\section*{Lateral smoothing of pattern-induced heating}

\subsection*{Model and question}

A silicon wafer carrying oxide stripes of period $\Lambda=10\,\mu$m receives a laser pulse of duration $t_p=150$ ns. The premises are:
\begin{itemize}
\item The wafer is a uniform half-space $z>0$, initially at temperature $T_i$. Its thermal conductivity $K$ and heat capacity per volume $C$ are constant, and its diffusivity is $D=K/C$.
\item Light is absorbed at $z=0$, and the surface loses no heat. The stripes run along $y$; they modulate the absorption but neither store nor carry heat.
\item The solid melts at $T_m$. The solution is used up to the moment when the hottest point reaches $T_m$, so latent heat does not enter.
\item The absorbed flux is switched on at $t=0$ and stays constant until $t_p$:
\end{itemize}
\begin{equation}
q(x)=q_0+q_1\cos kx,\qquad k=\frac{2\pi}{\Lambda},\qquad m=\frac{q_1}{q_0},\quad 0<m<1 .
\end{equation}
Fluence means the mean absorbed energy per area, $\Phi=q_0t_p$. The line $x=0$ is called the crest and the line $x=\Lambda/2$ the trough.

\textbf{Question.} How do the temperature modulation and the selectivity of melting respond to a change of period, pulse duration, conductivity, heat capacity, initial temperature or stripe profile? Predict the sign and size of each effect, then calculate it.

\subsection*{Surface temperature}

The rise $\theta=T-T_i$ vanishes at $t=0$ and for $z\to\infty$, and obeys
\begin{equation}
\partial_t\theta=D\,(\partial_x^2+\partial_z^2)\,\theta,\qquad -K\,\partial_z\theta\big|_{z=0}=q(x).
\end{equation}
An energy per area $E\cos kx$, deposited instantaneously on the surface, leaves after a time $\tau$ the field $E\,G_k\cos kx$, with
\begin{equation}
G_k(z,\tau)=\frac{1}{C\sqrt{\pi D\tau}}\exp\!\left(-\frac{z^2}{4D\tau}-Dk^2\tau\right).
\end{equation}
Indeed, this field solves the heat equation, carries no flux through $z=0$ for $\tau>0$, and satisfies $C\int_0^\infty G_k\,dz=e^{-Dk^2\tau}\to1$ as $\tau\to0$. Superposing the deposits made during the pulse gives
\begin{equation}\label{eq:field}
\theta=q_0\int_0^t G_0(z,\tau)\left[1+m\,e^{-Dk^2\tau}\cos kx\right]d\tau .
\end{equation}
At the surface write $\theta=T_0+T_1\cos kx$. The substitution $\tau=tu^2$ turns the modulated part into a Gaussian integral, and
\begin{equation}\label{eq:T}
T_0=\frac{2q_0}{K}\sqrt{\frac{Dt}{\pi}},\qquad
T_1=\frac{q_1}{Kk}\,\operatorname{erf}\!\left(k\sqrt{Dt}\right).
\end{equation}
From here on $t=t_p$. Define the diffusion length $\ell=\sqrt{Dt_p}$ and $s=k\ell$. The thermal contrast is
\begin{equation}\label{eq:S}
\gamma=\frac{T_1}{T_0}=m\,S(s),\qquad
S(s)=\int_0^1e^{-s^2u^2}du=\frac{\sqrt\pi}{2}\,\frac{\operatorname{erf}s}{s}.
\end{equation}
The integral shows that $S$ falls monotonically from 1 to 0. From $1-y<e^{-y}<1$ for $y>0$, and from $\operatorname{erf}s<1$,
\begin{equation}\label{eq:bounds}
1-\frac{s^2}{3}<S(s)<\min\!\left(1,\frac{\sqrt\pi}{2s}\right).
\end{equation}
For $s\ll1$, $\gamma\to m$: the temperature copies the absorption pattern. For $s\gg1$, $T_1$ saturates at the steady value $q_1/(Kk)$ while $T_0$ keeps growing, so fine patterns heat evenly.

Half of the absorption contrast survives at $s=1.75$, that is, at $\Lambda=3.59\,\ell$. A period equal to $\ell$ retains the fraction $S(2\pi)=0.141$.

\subsection*{Onset of melting}

The integrand of \eqref{eq:field} is positive and is largest at $z=0$ on the crest, so the crest melts first. It reaches $T_m$ at the end of the pulse if $T_0(1+\gamma)=\Delta T_m$, where $\Delta T_m=T_m-T_i$. Since $T_0=2\Phi/\sqrt{\pi KCt_p}$, the threshold fluence is
\begin{equation}\label{eq:Phi}
\Phi_m=\frac{\Phi\,\Delta T_m}{T_0+T_1}=\frac{\Delta T_m\sqrt{\pi KCt_p}}{2(1+\gamma)} .
\end{equation}
At this fluence the trough lies $2T_1$ below $T_m$, a deficit of
\begin{equation}\label{eq:delta}
\delta=\Delta T_m\,\frac{2\gamma}{1+\gamma}.
\end{equation}
We take $\delta$ as the measure of selective melting. It increases with $\gamma$.

\subsection*{Rules for prediction}

The logarithmic slope of the error function is
\begin{equation}
\eta(s)=\frac{d\ln\operatorname{erf}s}{d\ln s}=\frac{e^{-s^2}}{S(s)},\qquad
\frac1\eta=\int_0^1e^{s^2(1-u^2)}du .
\end{equation}
The second form shows that $\eta$ falls monotonically from 1 to 0. Integrating $\eta$ over $\ln s$ gives, for any factor $\lambda>1$,
\begin{equation}\label{eq:finite}
1<\lambda^{\eta(\lambda s)}<\frac{\operatorname{erf}\lambda s}{\operatorname{erf}s}<\lambda^{\eta(s)}<\lambda .
\end{equation}
At fixed $\Phi$ and $m$, insert $q_1=m\Phi/t_p$ and $s=(2\pi/\Lambda)\sqrt{Kt_p/C}$ into \eqref{eq:T} and differentiate:
\begin{equation}\label{eq:response}
\begin{aligned}
d\ln T_0&=-\tfrac12\,d\ln(Kt_p)-\tfrac12\,d\ln C,\\
d\ln T_1&=(1-\eta)\,d\ln\Lambda-\left(1-\tfrac{\eta}{2}\right)d\ln(Kt_p)-\tfrac{\eta}{2}\,d\ln C,\\
d\ln\gamma&=(1-\eta)\left[d\ln\Lambda-\tfrac12\,d\ln(Kt_p)+\tfrac12\,d\ln C\right].
\end{aligned}
\end{equation}
Because $0<\eta<1$, no coefficient changes sign, and the signs hold for finite changes too.

\subsection*{Reference case}

Take $K=130$ W/(m K), a compiled value for silicon (Ioffe Institute). Assume the model parameters $C=2.0$ J/(cm$^3$ K), $T_m=1700$ K and $m=0.2$; all numbers below belong to this model. The conditions are $T_i=300$ K and $\Phi=0.30$ J/cm$^2$.

Then $D=0.650$ cm$^2$/s and $\ell=3.12\,\mu$m. The reference value of $s$ is $s_0=1.96$, with
\begin{equation}
\operatorname{erf}s_0=0.9945,\qquad S(s_0)=0.449,\qquad \eta(s_0)=0.0474.
\end{equation}
Hence $T_0=542$ K, $T_1=48.7$ K and $\gamma=0.0898$. The crest melts at $\Phi_m=0.711$ J/cm$^2$, with the trough $\delta=231$ K colder. The modulation $T_1$ is within 1 per cent of saturation.

Each change below starts from this case. A prime marks the changed value, and the fluence is fixed unless stated otherwise.

\subsection*{Change 1: half the period}

\emph{Reasoning.} The mean $T_0$ does not contain $\Lambda$. The saturated amplitude $q_1/(Kk)$ halves, and the error function has less than 1 per cent left to grow. So $T_1$ and $\gamma$ fall by a factor just above $1/2$. The crest is cooler and needs more fluence to melt. The deficit falls by less than half, since the denominator of \eqref{eq:delta} also falls.

\emph{Calculation.}
\begin{equation}
\frac{T_1'}{T_1}=\frac{\gamma'}{\gamma}=\frac{\operatorname{erf}2s_0}{2\operatorname{erf}s_0}=0.503.
\end{equation}
The threshold is multiplied by 1.04 and the deficit by 0.524.

\subsection*{Change 2: four times the period}

\emph{Reasoning.} The contrast rises, but it cannot rise fourfold, because $\gamma<m$ limits the factor to $1/S(s_0)=2.23$. The new argument $s_0/4=0.490$ is below 1, on the side of wide patterns. The lower bound in \eqref{eq:bounds} then puts the factor above 2.05. The crest is hotter, so the threshold falls and the deficit grows.

\emph{Calculation.}
\begin{equation}
\frac{T_1'}{T_1}=\frac{\gamma'}{\gamma}=\frac{4\operatorname{erf}(s_0/4)}{\operatorname{erf}s_0}=2.06.
\end{equation}
The threshold is multiplied by 0.920. The deficit becomes 437 K, against the limit $2m\,\Delta T_m/(1+m)=467$ K for $\Lambda\to\infty$.

\subsection*{Change 3: a quarter of the pulse duration, same fluence}

\emph{Reasoning.} The same energy spreads over half the diffusion length, so $T_0$ doubles. The flux is four times larger, which would quadruple a saturated $T_1$, but $s$ halves and saturation is less complete. By \eqref{eq:finite}, $T_1$ grows by a factor between 2 and 4, and $\gamma$ by a factor between 1 and 2. The threshold falls by more than half: the square root in \eqref{eq:Phi} halves and $1+\gamma$ grows.

\emph{Calculation.}
\begin{equation}
\frac{T_1'}{T_1}=\frac{4\operatorname{erf}(s_0/2)}{\operatorname{erf}s_0}=3.36,\qquad \frac{\gamma'}{\gamma}=1.68.
\end{equation}
The threshold is multiplied by 0.474, and the deficit rises to 367 K. A shorter pulse melts more selectively.

\subsection*{Change 4: four times the pulse duration, same flux}

\emph{Reasoning.} The fluence is now four times larger, and $T_0\propto\sqrt{t_p}$ doubles. The prefactor $q_1/(Kk)$ is unchanged, so $T_1$ rises by less than 1 per cent. The argument $s$ doubles as in Change 1, so $\gamma$ and $\delta$ take the values found there. The threshold more than doubles.

\emph{Calculation.}
\begin{equation}
\frac{T_1'}{T_1}=\frac{\operatorname{erf}2s_0}{\operatorname{erf}s_0}=1.0056,\qquad \frac{\gamma'}{\gamma}=0.503.
\end{equation}
The threshold is multiplied by 2.09. Here the contrast falls because the mean grows under an almost constant modulation.

The contrast grows in proportion to the period for fine patterns and levels off at $m=0.2$ for wide ones, approaching the upper bound from \eqref{eq:bounds} at both ends. The figure shows $\gamma$ against $\Lambda$ for the reference pulse of 150 ns and for pulses a quarter and four times as long, with $K$ and $C$ at their reference values. Quadrupling the pulse duration shifts the curve to twice the period, which is why Changes 1 and 4 give the same contrast.

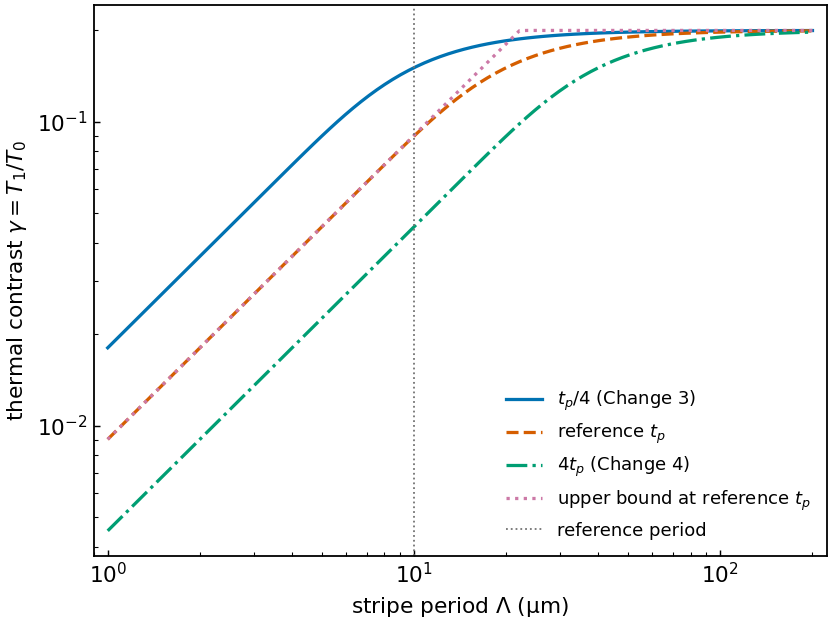

\subsection*{Change 5: a quarter of the conductivity}

\emph{Reasoning.} Slower conduction raises $T_0$ as $K^{-1/2}$ and a saturated $T_1$ as $K^{-1}$, so the contrast rises. At fixed fluence, $K$ and $t_p$ enter \eqref{eq:response} through the product $Kt_p$. Quartering $K$ must therefore reproduce Change 3.

\emph{Calculation.} With $K'=32.5$ W/(m K) the diffusion length is 1.56 $\mu$m. Equation \eqref{eq:T} gives $T_0'/T_0=2$ and $T_1'/T_1=3.36$, and the deficit is again 367 K.

\subsection*{Change 6: twice the heat capacity}

\emph{Reasoning.} The mean falls by the factor $1/\sqrt2$. The saturated amplitude does not contain $C$, so $T_1$ falls through the error function alone, whose argument becomes $s_0/\sqrt2$. Equation \eqref{eq:finite} with $\lambda=\sqrt2$ places $T_1'/T_1$ between 0.920 and 0.984. The mean falls more than the modulation, and the contrast rises. Both $T_0$ and $T_1$ fall, so the threshold rises, but by less than $\sqrt2$ because $1+\gamma$ grows.

\emph{Calculation.}
\begin{equation}
\frac{T_1'}{T_1}=\frac{\operatorname{erf}(s_0/\sqrt2)}{\operatorname{erf}s_0}=0.956,\qquad \frac{\gamma'}{\gamma}=1.35.
\end{equation}
The threshold is multiplied by 1.37, and the deficit rises to 303 K. A smaller modulation at fixed fluence can thus go with more selective melting.

\subsection*{Change 7: preheating to 1000 K}

\emph{Reasoning.} With constant $K$ and $C$, the rise $\theta$ does not depend on $T_i$, so $T_0$, $T_1$ and $\gamma$ stay the same. Both $\Phi_m$ and $\delta$ are proportional to $\Delta T_m$, which is halved. Both must halve.

\emph{Calculation.} With $\Delta T_m'=700$ K, equations \eqref{eq:Phi} and \eqref{eq:delta} give $\Phi_m'=0.355$ J/cm$^2$ and $\delta'=115$ K. Preheating lowers the deficit at unchanged contrast.

\subsection*{Change 8: sharp-edged stripes}

Replace the cosine by a square wave with the same mean and the same extremes:
\begin{equation}
q=q_0+q_1\operatorname{sgn}(\cos kx)=q_0+\frac{4q_1}{\pi}\sum_{j=0}^\infty\frac{(-1)^j}{n}\cos nkx,\qquad n=2j+1 .
\end{equation}
On $0<x<\Lambda/2$ the derivative $\partial_x\theta$ obeys the heat equation, vanishes at both ends and is driven by $\partial_xq\le0$. By the maximum principle it is nowhere positive, so the crest remains the hottest line. All harmonics are odd, so crest and trough lie at $T_0\pm T_1'$, which defines $T_1'$ and keeps \eqref{eq:Phi} and \eqref{eq:delta} valid.

\emph{Reasoning.} The fundamental is stronger by $4/\pi$. The third harmonic opposes it at the crest, but has a third of its flux amplitude and a third of its saturated response. The contributions alternate in sign and decrease as $S(ns_0)/n$, so successive partial sums enclose the total. The factor $T_1'/T_1$ therefore lies between $(4/\pi)[1-1/(9\operatorname{erf}s_0)]=1.13$ and $4/\pi=1.27$: the modulation grows.

\emph{Calculation.} Apply \eqref{eq:T} to each harmonic:
\begin{equation}
\frac{T_1'}{T_1}=\frac{4}{\pi\operatorname{erf}s_0}\sum_{j=0}^\infty\frac{(-1)^j\operatorname{erf}ns_0}{n^2}=1.17.
\end{equation}
The threshold is multiplied by 0.987, and the deficit rises to 265 K.

\subsection*{Collected results}

The columns $T_0$ and $T_1$ refer to the applied fluence, and $\delta$ refers to the threshold $\Phi_m$. In every row $T_0+T_1<\Delta T_m$, so the surface is solid at the applied fluence, as the premises require.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $T_0$ (K) & $T_1$ (K) & $\gamma$ & $\Phi_m$ (J/cm$^2$) & $\delta$ (K)\\
\hline
Reference & 542 & 48.7 & 0.090 & 0.711 & 231\\
1: $\Lambda/2$ & 542 & 24.5 & 0.045 & 0.741 & 121\\
2: $4\Lambda$ & 542 & 100.3 & 0.185 & 0.654 & 437\\
3: $t_p/4$, same $\Phi$ & 1084 & 163.5 & 0.151 & 0.337 & 367\\
4: $4t_p$, same $q_0$ & 1084 & 49.0 & 0.045 & 1.483 & 121\\
5: $K/4$ & 1084 & 163.5 & 0.151 & 0.337 & 367\\
6: $2C$ & 383 & 46.5 & 0.121 & 0.977 & 303\\
7: preheating & 542 & 48.7 & 0.090 & 0.355 & 115\\
8: sharp edges & 542 & 56.8 & 0.105 & 0.701 & 265\\
\hline
\end{tabular}
\end{center}

\subsection*{Change needed for even heating}

For the cosine pattern, require $\delta\le\delta_*=50$ K. By \eqref{eq:delta} this means $\gamma\le\gamma_*=\delta_*/(2\Delta T_m-\delta_*)$, which is 0.0182 at the reference $T_i$. Equations \eqref{eq:S} and \eqref{eq:bounds} give $\gamma<m\Lambda/(4\sqrt\pi\,\ell)$, so a sufficient condition is
\begin{equation}
\Lambda\le\frac{4\gamma_*}{m}\sqrt{\pi Dt_p}.
\end{equation}
At the reference pulse duration it is met by shrinking the period to 2.01 $\mu$m. At the reference period it is met by lengthening the pulse to 3.70 $\mu$s, which raises the melting threshold to 3.78 J/cm$^2$.